PITCHING MOMENT ON A BOWED WAFER: COMMENTS IN THE MARGIN

1. The statement, with its signs

The pad is the plane z = 0 and moves with speed U along +x. The wafer lies above it and does not translate. The origin of x and y is below the wafer's centre, r² = x² + y², and R is the wafer radius. The gap is

h = h₀ + kr²/2, with kR² ≪ h₀.

Here h₀ is the gap at the centre. For k > 0 the centre is the point nearest the pad, so the polished face is convex towards the pad. Pressure p is measured from ambient pressure, and p = 0 at r = R. With slurry viscosity μ, the first-order result is

p = −(3μUk/(4h₀³)) x(R² − r²),
net load = 0,
T = −∫ x p dA = πμUkR⁶/(16h₀³).

T is the pitching moment about the +y axis through the centre of the face. A positive T raises the edge at x = −R and lowers the edge at x = +R.

2. Which edge is the leading one?

Relative to the pad, the wafer moves towards −x. Its leading edge is therefore x = −R, where the moving pad first passes under it. For k > 0 the pressure is positive for x < 0 and negative for x > 0. The leading half is pushed up, the trailing half is pulled down, and both contributions lift the leading edge. For k < 0, a face concave towards the pad, both signs reverse and the leading edge is pulled down.

3. Where the factor 6 comes from

The slurry is a Newtonian liquid of constant viscosity and density. It fills the gap, does not slip on either face, and flows steadily without inertia in a film whose slopes are small. The pressure is then constant across the film, and the velocity along x is

u = U(1 − z/h) + (1/(2μ))(∂p/∂x)(z² − zh).

This equals U on the pad and 0 on the wafer. Integration from z = 0 to z = h gives the flux per unit width

q_x = Uh/2 − (h³/(12μ)) ∂p/∂x.

Along y the flux is q_y = −(h³/(12μ)) ∂p/∂y. No liquid crosses either face, so ∂q_x/∂x + ∂q_y/∂y = 0. Multiplication by 12μ gives the Reynolds equation

∇·(h³∇p) = 6μU ∂h/∂x = 6μUkx.   (A)

The right side is exact for the paraboloid. The small-bow condition has not been used yet.

4. What became of the rotation?

Let the pad turn at angular speed Ω about a distant axis, and let U be its speed below the wafer's centre. Its velocity under the wafer is (U − Ωy, Ωx). This field has no divergence, so the source in (A) contains the velocity through its product with ∇h = (kx, ky):

(U − Ωy)kx + (Ωx)ky = Ukx.

The rotational part cancels. A spin of the wafer about its own axis adds a velocity of the same rotational form, and the axisymmetric gap stays constant in time. Equation (A) therefore holds for a rotating pad and a spinning wafer, with U taken at the wafer's centre.

FIRST DERIVATION: LINEARISE, THEN SOLVE

5. Why h³ may be replaced by h₀³

For k = 0 the source in (A) vanishes, and p = 0 satisfies the equation and the rim condition. The pressure therefore begins at first order in k. The difference h³ − h₀³ is also of first order, so its product with ∇p is of second order. At first order,

∇²p = Sx, with S = 6μUk/h₀³.   (B)

6. The radial problem without a guess

Write x = r cos θ and p = f(r) cos θ. Equation (B) becomes

f″ + f′/r − f/r² = Sr.

Insert r³ on the left: 6r + 3r − r = 8r. A particular solution is thus Sr³/8. The homogeneous solutions are r and 1/r. Finite pressure at the centre removes 1/r, and f(R) = 0 fixes the coefficient of r:

f = (S/8)(r³ − R²r) = −(S/8) r(R² − r²).

Since S/8 = 3μUk/(4h₀³), this is the stated pressure. It is unique: the difference of two solutions is harmonic and vanishes on the rim, so it vanishes throughout the disc.

7. Load and moment

The load is ∫ p dA. Its angular factor is the integral of cos θ over a full turn, which is zero. The moment contains cos²θ, whose integral is π:

T = (S/8) π ∫₀ᴿ r³(R² − r²) dr
  = (S/8) π (R⁶/4 − R⁶/6)
  = (S/8) πR⁶/12
  = πμUkR⁶/(16h₀³).

This completes the first derivation.

8. Does the slope of the face add to the moment?

On the curved face the pressure also has a horizontal force component, equal to p times a slope. The slope is of order k, the pressure is of order k, and the height of the face above its centre is of order k. This contribution to the moment is of third order and drops out of T. Viscous shear is a separate load on the wafer and is not included in T.

SECOND DERIVATION: SOLVE AT FINITE BOW, THEN EXPAND

9. A particular solution for the full gap

Now keep h³ in (A). Try x/h²:

h³∇(x/h²) = h x̂ − 2x∇h,

where x̂ is the unit vector along x. The divergence of the right side is

∂h/∂x − 2∂h/∂x − 2x∇²h = −kx − 4kx = −5kx,

because ∇²h = 2k. Hence

p_part = −(6μU/5) x/h²

satisfies (A) for any size of bow. It does not vanish at the rim, so a solution of the homogeneous equation must be added.

10. The homogeneous solution

Use ρ = r/R and ε = kR²/(2h₀), so that h = h₀H with H = 1 + ερ². Take k > 0 and ε < 1. A homogeneous solution g(ρ) cos θ obeys

H(g″ + g′/ρ − g/ρ²) + 6ερg′ = 0.

Put g = ρF(ερ²), with F(s) = Σ cₙsⁿ and c₀ = 1. The term cₙεⁿρ²ⁿ⁺¹ contributes

4n(n + 1)cₙεⁿρ²ⁿ⁻¹ + (4n² + 16n + 6)cₙεⁿ⁺¹ρ²ⁿ⁺¹.

Equal powers of ρ must cancel, which gives

cₙ₊₁ = −cₙ(2n² + 8n + 3)/(2(n + 1)(n + 2)).

The ratio of successive coefficients tends to −1, so the series converges for ε < 1. It is the hypergeometric function

F(s) = ₂F₁(2 − √(5/2), 2 + √(5/2); 2; −s),

and it begins F(s) = 1 − 3s/4 + … The second homogeneous solution behaves as 1/ρ at the centre and is excluded.

11. Can the rim condition be met?

It can if F(ε) is not zero. The homogeneous equation can also be written

(ρH³g′)′ = H³g/ρ.

Near the centre g is positive and rising. While g is positive, ρH³g′ grows from zero, so g continues to rise. Thus g(1) = F(ε) > 0. The full pressure is

p = −(6μUR/(5h₀²)) cos θ [ρ/H² − CρF(ερ²)],
C = 1/((1 + ε)²F(ε)).   (C)

The bracket vanishes at ρ = 1. The factor cos θ makes the net load zero at every ε < 1, so the vanishing load is not limited to first order for this centred paraboloid.

12. The pressure at small bow

To first order in ε,

ρ/H² = ρ − 2ερ³,
C = 1 − 2ε + 3ε/4 = 1 − 5ε/4,
CρF = ρ − 5ερ/4 − 3ερ³/4.

The bracket in (C) becomes (5ε/4)(ρ − ρ³). With ε = kR²/(2h₀),

p = −(3μURε/(2h₀²)) (ρ − ρ³) cos θ
  = −(3μUk/(4h₀³)) x(R² − r²).

13. The moment, integrated before the pressure is expanded

From (C),

T = (6πμUR⁴/(5h₀²)) B(ε),
B(ε) = ∫₀¹ ρ³/H² dρ − C ∫₀¹ ρ³F(ερ²) dρ.   (D)

The first integral is 1/4 − ε/3 to first order. The second is 1/4 − ε/8, and multiplication by C turns it into 1/4 − 7ε/16. Therefore

B = (7/16 − 1/3)ε = 5ε/48,
T = πμUR⁴ε/(8h₀²) = πμUkR⁶/(16h₀³).

This completes the second derivation.

WHAT EACH ROUTE ASSUMES

14. Shared premises

Both routes start from (A). They share the Newtonian, inertia-free thin film, the constant viscosity and density, the absence of slip, and a gap filled with liquid. The pad is smooth, rigid and impermeable. The wafer keeps its shape, its central gap and its level attitude. The rim is at ambient pressure.

15. Premises of the first route

The first route sets kR² ≪ h₀ before solving, and every product of two first-order quantities is dropped. It does not need the closed form x/h². For another small gap variation, the source Sx in (B) is replaced by (6μU/h₀³) ∂h/∂x, and the equation stays linear with constant coefficients.

16. Premises of the second route

The second route needs the paraboloid from the start, because x/h² works through ∂h/∂x = kx and ∇²h = 2k. For its series it needs 0 < ε < 1. The condition ε ≪ 1 enters at the end, when (C) and (D) are expanded. The expressions before that expansion give the moment at finite bow.

A MODEL WAFER

17. Putting in numbers

Consider a model GaN-on-sapphire wafer of diameter 100 mm whose thermal-mismatch bow is represented by the paraboloid. The mismatch enters the film problem through k. Let b = kR²/2 be the height of the rim above the centre of the face. The assumed parameters are:

b = 2 µm, the bow remaining in the carrier
h₀ = 40 µm, the central gap
μ = 0.001 Pa s, the slurry viscosity
U = 1 m/s, the pad speed at the wafer's centre

The curvature is k = 2b/R² = 0.00160 1/m, which corresponds to a radius of curvature of 625 m. The small parameter is ε = b/h₀ = 0.0500.

The first-order moment is T = 0.0767 N m. The finite-bow expression (D) gives 0.0700 N m, which is 0.912 times the first-order value. The finite-bow moment is the smaller of the two for these parameters.

The pitching moment T is plotted against the rim height b, with the diameter held at 100 mm, h₀ at 40 µm, μ at 0.001 Pa s and U at 1 m/s. The first-order result is a straight line, while the finite-bow result from (D) bends away below it, and the difference widens as b grows. The vertical line marks the model wafer, b = 2 µm.

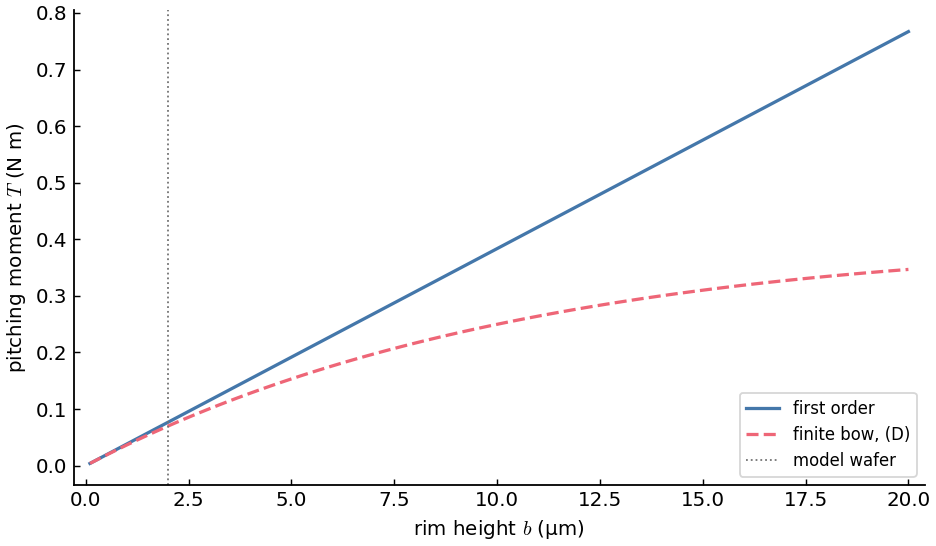

18. Is the film in tension on the trailing side?

The function ρ − ρ³ is largest at ρ = 1/√3, where it equals 2/(3√3). The first-order pressure therefore has extreme values

±μUkR³/(2√3 h₀³)

on the x axis. For the model wafer this is ±902 Pa. With an assumed ambient pressure of 100 kPa, the lowest absolute pressure is 99.1 kPa. It is positive, so the first-order field puts no part of this film in tension.

19. R⁶ or R⁴?

Both powers are correct, for different quantities held fixed. At fixed curvature k, T grows as R⁶. At fixed rim height b, substitution of k = 2b/R² gives

T = πμUbR⁴/(8h₀³).

Doubling R at fixed μ, U and h₀ thus multiplies T by 64 at fixed k and by 16 at fixed b, provided that kR² ≪ h₀ still holds.

20. Can a small tilt cancel the moment?

Add a tilt of slope a, so that h = h₀ + ax + kr²/2 with |a|R ≪ h₀. The first-order source becomes 6μU(a + kx), and the tilt adds the pressure

p_a = −(3μUa/(2h₀³))(R² − r²).

Its Laplacian is 6μUa/h₀³, as required, and it vanishes at the rim. It is even in x, so it has no pitching moment. Its load is

N = −3πμUaR⁴/(4h₀³).

At first order, bow gives a moment without a load, while tilt gives a load without a moment. A small tilt therefore cannot cancel the bow moment at this order. A raised leading edge means a < 0 and gives N > 0, an upward load.

21. What the carrier must supply

To hold the wafer level, the carrier must oppose T. Suppose that all other vertical support acts through the wafer's centre. A downforce L then balances T if its line of action is moved by d = T/L towards the leading edge. For an assumed downforce of 150 N, the first-order moment requires d = 0.511 mm.